\section*{Appendix: Contact pressure of confined pads after gap closure}

\subsection*{Model and conventions}

Two mirror-image wafers face each other. Each carries a dielectric layer with a vertical-walled cavity, and a metal pad of height $h$ stands on the flat cavity floor. The cavity depth is $h+d$, so each pad face lies a recess $d$ below the dielectric surface. The two dielectric surfaces are joined at the temperature $T_0$ and stay joined, and the pads are free of stress at $T_0$. The $z$ axis is normal to the wafers; $x$ and $y$ lie in their plane.

The premises are as follows.
\begin{itemize}
\item The dielectric is rigid: it expands with temperature, with the linear coefficient $\alpha_d$ in every direction, but does not deform under the load of the pads.
\item The pads are linearly elastic, without plastic flow or creep, and have the linear expansion coefficient $\alpha_p>\alpha_d$.
\item The sidewalls touch the pads at $T_0$ and transmit normal stress without friction. The pad floors stay attached, and the pad faces are flat.
\item All coefficients are independent of temperature. Strains are kept to first order, and $d/h$ counts as a quantity of the same order as a strain.
\end{itemize}

Stress is positive in tension, and the contact pressure is $p=-\sigma_z$. The abbreviation $\Delta\alpha=\alpha_p-\alpha_d$ is used throughout. In Problems 1 to 5 the pad is isotropic, with Young's modulus $E>0$ and Poisson ratio $0<\nu<1/2$. The temperature at which the two pad faces meet is $T_c$.

\subsection*{Problem 1: The strain imposed by the sidewalls}

Find the lateral elastic strain of a pad at a temperature $T>T_0$.

\paragraph{Solution.}
The total strain of the pad is the sum of its free thermal strain and its elastic strain $e$. In the lateral directions the pad must fit the cavity, whose width grows by the fraction $\alpha_d(T-T_0)$. Hence
\begin{equation}
\alpha_p(T-T_0)+e_x=\alpha_d(T-T_0),
\end{equation}
and the same holds for $y$. This gives
\begin{equation}
e_x=e_y=-\Delta\alpha\,(T-T_0).
\label{eq:lateral}
\end{equation}
The elastic strain is a compression, because the pad would grow more than its cavity if it were free. Equation~\eqref{eq:lateral} rests on the sidewalls alone. It therefore holds both before and after the pad faces meet, as long as the sidewalls remain in contact with the pad.

\subsection*{Problem 2: Stress and vertical strain while the gap is open}

For $T_0<T<T_c$ the pad face carries no load. Find the lateral stress and the vertical elastic strain.

\paragraph{Solution.}
Hooke's law for an isotropic solid reads
\begin{equation}
e_x=\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},\qquad
e_z=\frac{\sigma_z-\nu(\sigma_x+\sigma_y)}{E}.
\label{eq:hooke}
\end{equation}
The free face requires $\sigma_z=0$. This value holds through the whole height, since frictionless walls add no vertical force. By symmetry $\sigma_x=\sigma_y$, so the first relation becomes $e_x=(1-\nu)\sigma_x/E$. With Eq.~\eqref{eq:lateral},
\begin{equation}
\sigma_x=\sigma_y=-\frac{E\,\Delta\alpha\,(T-T_0)}{1-\nu}.
\label{eq:biaxial}
\end{equation}
The stress is compressive, which confirms that the pad presses against its sidewalls. The second relation in Eq.~\eqref{eq:hooke} then gives
\begin{equation}
e_z=-\frac{2\nu\sigma_x}{E}=\frac{2\nu}{1-\nu}\,\Delta\alpha\,(T-T_0).
\label{eq:ezopen}
\end{equation}
The lateral squeeze thus lengthens the pad vertically, in addition to its free thermal expansion.

\subsection*{Problem 3: The temperature of gap closure}

Find the distance of one pad face from the joined dielectric plane as a function of $T$, and from it the closure temperature $T_c$.

\paragraph{Solution.}
The cavity depth at $T$ is $(h+d)[1+\alpha_d(T-T_0)]$, and the pad height is $h[1+\alpha_p(T-T_0)+e_z]$. Their difference is
\begin{equation}
g(T)=d+d\,\alpha_d(T-T_0)-h\left[\Delta\alpha\,(T-T_0)+e_z\right].
\end{equation}
Relative to $h$, the second term is a product of the two small quantities $d/h$ and $\alpha_d(T-T_0)$, so it is dropped at first order. Inserting Eq.~\eqref{eq:ezopen} and using $1+2\nu/(1-\nu)=(1+\nu)/(1-\nu)$ gives
\begin{equation}
g(T)=d-h\,\frac{1+\nu}{1-\nu}\,\Delta\alpha\,(T-T_0).
\end{equation}
By mirror symmetry both faces reach the joined plane together. Setting $g(T_c)=0$ yields
\begin{equation}
T_c-T_0=\frac{1-\nu}{1+\nu}\,\frac{d}{h\,\Delta\alpha}.
\label{eq:tc}
\end{equation}
The closure temperature rises linearly with the recess and falls with increasing pad height at fixed recess.

\subsection*{Problem 4: The pressure built up after closure}

Find the additional stress for $T>T_c$ and the contact pressure.

\paragraph{Solution.}
Once the faces touch, each pad fills its cavity vertically as well. Its height can then grow only with the cavity, by the fraction $\alpha_d(T-T_c)$ to first order. The argument of Problem 1 now applies to all three directions, with $T_c$ as the starting temperature. The increments of elastic strain, marked by $\delta$, are
\begin{equation}
\delta e_x=\delta e_y=\delta e_z=-\Delta\alpha\,(T-T_c).
\label{eq:increment}
\end{equation}
Equal normal strains in an isotropic solid go with equal normal stresses. With $\delta\sigma_x=\delta\sigma_y=\delta\sigma_z=\delta\sigma$, Hooke's law gives
\begin{equation}
\delta e_z=\frac{1-2\nu}{E}\,\delta\sigma .
\end{equation}
Therefore
\begin{equation}
\delta\sigma=-\frac{E\,\Delta\alpha\,(T-T_c)}{1-2\nu}.
\label{eq:dsigma}
\end{equation}
The vertical stress was zero at $T_c$, so its increment is its full value:
\begin{equation}
p=\frac{E\,(\alpha_p-\alpha_d)(T-T_c)}{1-2\nu},\qquad T\ge T_c .
\label{eq:main}
\end{equation}
The pressure is positive above $T_c$, which agrees with the premise that the faces stay in contact.

The same result follows from the total strains. Equating pad height and cavity depth gives $e_z=d/h-\Delta\alpha(T-T_0)$, while $e_x$ and $e_y$ remain as in Eq.~\eqref{eq:lateral}. Hooke's law solved for the vertical stress is
\begin{equation}
\sigma_z=\frac{E\left[(1-\nu)e_z+\nu(e_x+e_y)\right]}{(1+\nu)(1-2\nu)},
\end{equation}
and insertion of the strains gives
\begin{equation}
\sigma_z=\frac{E}{(1+\nu)(1-2\nu)}\left[(1-\nu)\frac{d}{h}-(1+\nu)\Delta\alpha(T-T_0)\right].
\end{equation}
Replacing $d/h$ through Eq.~\eqref{eq:tc} turns the bracket into $-(1+\nu)\Delta\alpha(T-T_c)$ and recovers Eq.~\eqref{eq:main}.

The factor $1/(1-2\nu)$ comes from the sidewalls. To see this, consider a pad that is unstressed at $T_c$, has no sidewalls, and is held vertically in the same way. Then $\sigma_x=\sigma_y=0$ and $e_z=\sigma_z/E$, so that $p=E\,\Delta\alpha\,(T-T_c)$. Lateral confinement multiplies this pressure by $1/(1-2\nu)$.

\subsection*{Problem 5: The total stress and the elastic premise}

Is the total stress above $T_c$ hydrostatic? Find how the von Mises stress changes on further heating.

\paragraph{Solution.}
The lateral stress present at closure, Eq.~\eqref{eq:biaxial} taken at $T_c$, remains and is joined by the increment of Eq.~\eqref{eq:dsigma}:
\begin{equation}
\sigma_x=\sigma_y=-\frac{E\,\Delta\alpha\,(T_c-T_0)}{1-\nu}-p,\qquad \sigma_z=-p .
\end{equation}
The increments are equal in all directions, but the total stresses are not, unless $T_c=T_0$. For two equal lateral stresses without shear, the von Mises stress is $|\sigma_x-\sigma_z|$, hence
\begin{equation}
\sigma_{\mathrm{vM}}=\frac{E\,\Delta\alpha\,(T_c-T_0)}{1-\nu},\qquad T\ge T_c .
\end{equation}
It grows while the gap is open and stays constant after closure. Under a von Mises criterion with a constant yield stress, a pad that is still elastic at closure therefore remains elastic on further heating, whatever contact pressure it reaches.

\subsection*{Problem 6: Pads made of cubic crystals}

Express the pressure through the stiffnesses $C_{11}$ and $C_{12}$ of a cubic crystal. Treat the stage after closure for any grain orientations, and the stage before closure for a pad with a cube axis along $z$.

\paragraph{Solution.}
\emph{After closure.} In the cube axes of a grain, the isotropic strain increment of Eq.~\eqref{eq:increment} produces three equal normal stresses and no shear:
\begin{equation}
\delta\sigma=-(C_{11}+2C_{12})\,\Delta\alpha\,(T-T_c).
\end{equation}
A stress of this form is unchanged by rotation, so each grain carries the same stress increment whatever its orientation. The displacements are continuous, the forces on every grain boundary balance, and the walls receive no shear. The solution of linear elasticity with positive elastic energy has a unique stress, so this is the increment in the whole pair of pads. If the faces meet everywhere at $T_c$ without load,
\begin{equation}
p=(C_{11}+2C_{12})\,\Delta\alpha\,(T-T_c).
\label{eq:cubic}
\end{equation}
For an isotropic solid $C_{11}+2C_{12}=E/(1-2\nu)$, and Eq.~\eqref{eq:main} returns.

\emph{Before closure.} With a cube axis along $z$, the condition of a free face is
\begin{equation}
\sigma_z=C_{11}e_z+C_{12}(e_x+e_y)=0 .
\end{equation}
With Eq.~\eqref{eq:lateral} this gives $e_z=(2C_{12}/C_{11})\Delta\alpha(T-T_0)$. The closure condition $d/h=\Delta\alpha(T_c-T_0)+e_z(T_c)$ becomes
\begin{equation}
T_c-T_0=\frac{C_{11}}{C_{11}+2C_{12}}\,\frac{d}{h\,\Delta\alpha}.
\label{eq:tccubic}
\end{equation}
Eliminating $T_c$ from Eq.~\eqref{eq:cubic} leads to
\begin{equation}
p=(C_{11}+2C_{12})\,\Delta\alpha\,(T-T_0)-C_{11}\frac{d}{h}.
\label{eq:recess}
\end{equation}
The first term is the pressure of a pad without recess, and the second is the pressure lost to closing the gap.

The difference between lateral and vertical stress after closure follows from the total strains. Since $e_z-e_x=d/h$,
\begin{equation}
\sigma_{\mathrm{vM}}=|\sigma_x-\sigma_z|=(C_{11}-C_{12})\frac{d}{h}.
\label{eq:vmcubic}
\end{equation}
As in the isotropic case, it does not depend on the temperature above $T_c$.

\subsection*{Problem 7: Al pads in SiO$_2$ annealed at 250 $^\circ$C}

Al pads of height 1000 nm with a cube axis along $z$ have a recess of 2 nm on each wafer. The SiO$_2$ surfaces are joined at 20 $^\circ$C, where the pads are free of stress, and the stack is annealed at 250 $^\circ$C. Find the closure temperature, the contact pressure at the anneal, and the von Mises stress. Then find the largest recess that still gives a pressure of 500 MPa.

\paragraph{Solution.}
\emph{Data.} The compiled room-temperature stiffnesses of Al are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke). Its compiled linear expansion coefficient at 293 K is 23.1 ppm/K (Kaye and Laby Online). The SiO$_2$ is represented by a rigid dielectric with an assumed expansion coefficient of 0.5 ppm/K. All these values are held constant up to the anneal temperature, so the results below belong to this model.

\emph{Closure.} The difference of the expansion coefficients is $\Delta\alpha=$ 22.6 ppm/K. Equation~\eqref{eq:tccubic} gives a temperature rise of 41.5 K up to closure, so the faces meet at 61.5 $^\circ$C. This lies below the anneal temperature, and Eq.~\eqref{eq:cubic} applies.

\emph{Pressure.} The combination $C_{11}+2C_{12}$ equals 228 GPa. After closure the pressure rises by 5.14 MPa for each kelvin. Over the remaining 188 K it reaches
\begin{equation}
p=\text{969 MPa}.
\end{equation}

\emph{Elastic premise.} Equation~\eqref{eq:vmcubic} gives a von Mises stress of 92.7 MPa from closure onward. Under a von Mises criterion, the calculated pressure requires a pad whose yield stress exceeds this value throughout the heating.

\emph{Effect of the recess.} By Eq.~\eqref{eq:recess}, each additional nanometre of recess on both wafers lowers the pressure by $C_{11}/h$ times one nanometre, which is 107 MPa. Three recesses at the same pad height give the following values at the anneal temperature.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $T_c$ ($^\circ$C) & $p$ (MPa) & $\sigma_{\mathrm{vM}}$ (MPa)\\
\hline
2 & 61.5 & 969 & 92.7\\
4 & 103.0 & 756 & 185\\
6 & 144.5 & 542 & 278\\
\hline
\end{tabular}
\end{center}

A larger recess costs pressure and raises the von Mises stress, since the pad spends more of the heating with a free face.

How do the contact pressure and the von Mises stress develop on the way to the anneal temperature? The plot shows both against the temperature rise $T-T_0$ for recesses of 2 nm and 6 nm, with the pad height fixed at 1000 nm. For each recess the von Mises stress grows until the gap closes and then stays constant, while the pressure starts from zero at closure and rises with the same slope in both cases.

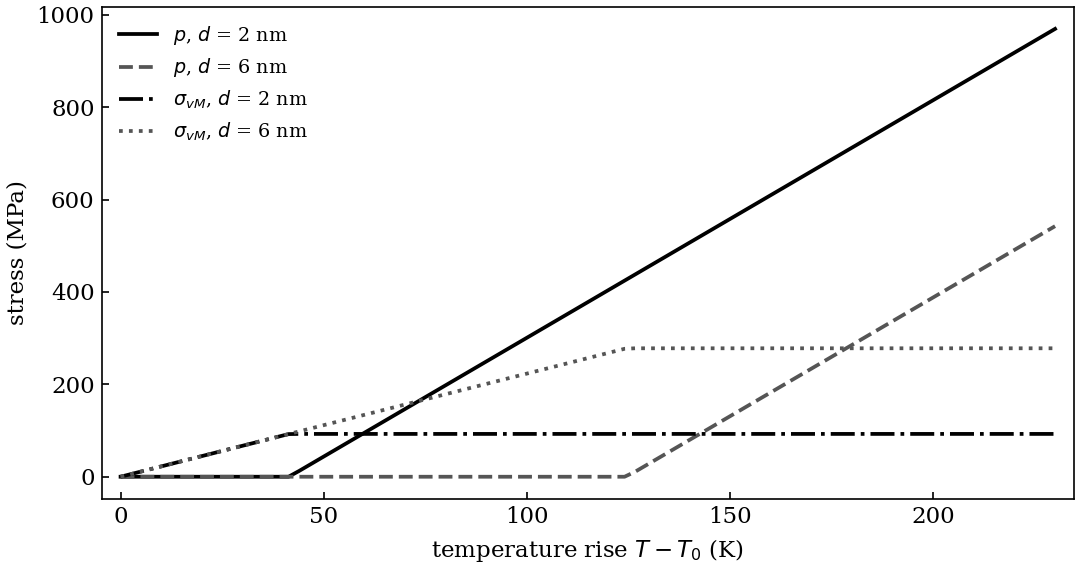

\emph{Largest recess.} Solving Eq.~\eqref{eq:recess} for the recess at a required pressure $p_{\mathrm{req}}$ gives
\begin{equation}
d_{\max}=\frac{h}{C_{11}}\left[(C_{11}+2C_{12})\,\Delta\alpha\,(T-T_0)-p_{\mathrm{req}}\right].
\end{equation}
For $p_{\mathrm{req}}=$ 500 MPa this is 6.40 nm on each wafer. For $p_{\mathrm{req}}=0$ it is 11.1 nm, the recess at which the faces just meet at the anneal temperature without pressing on each other.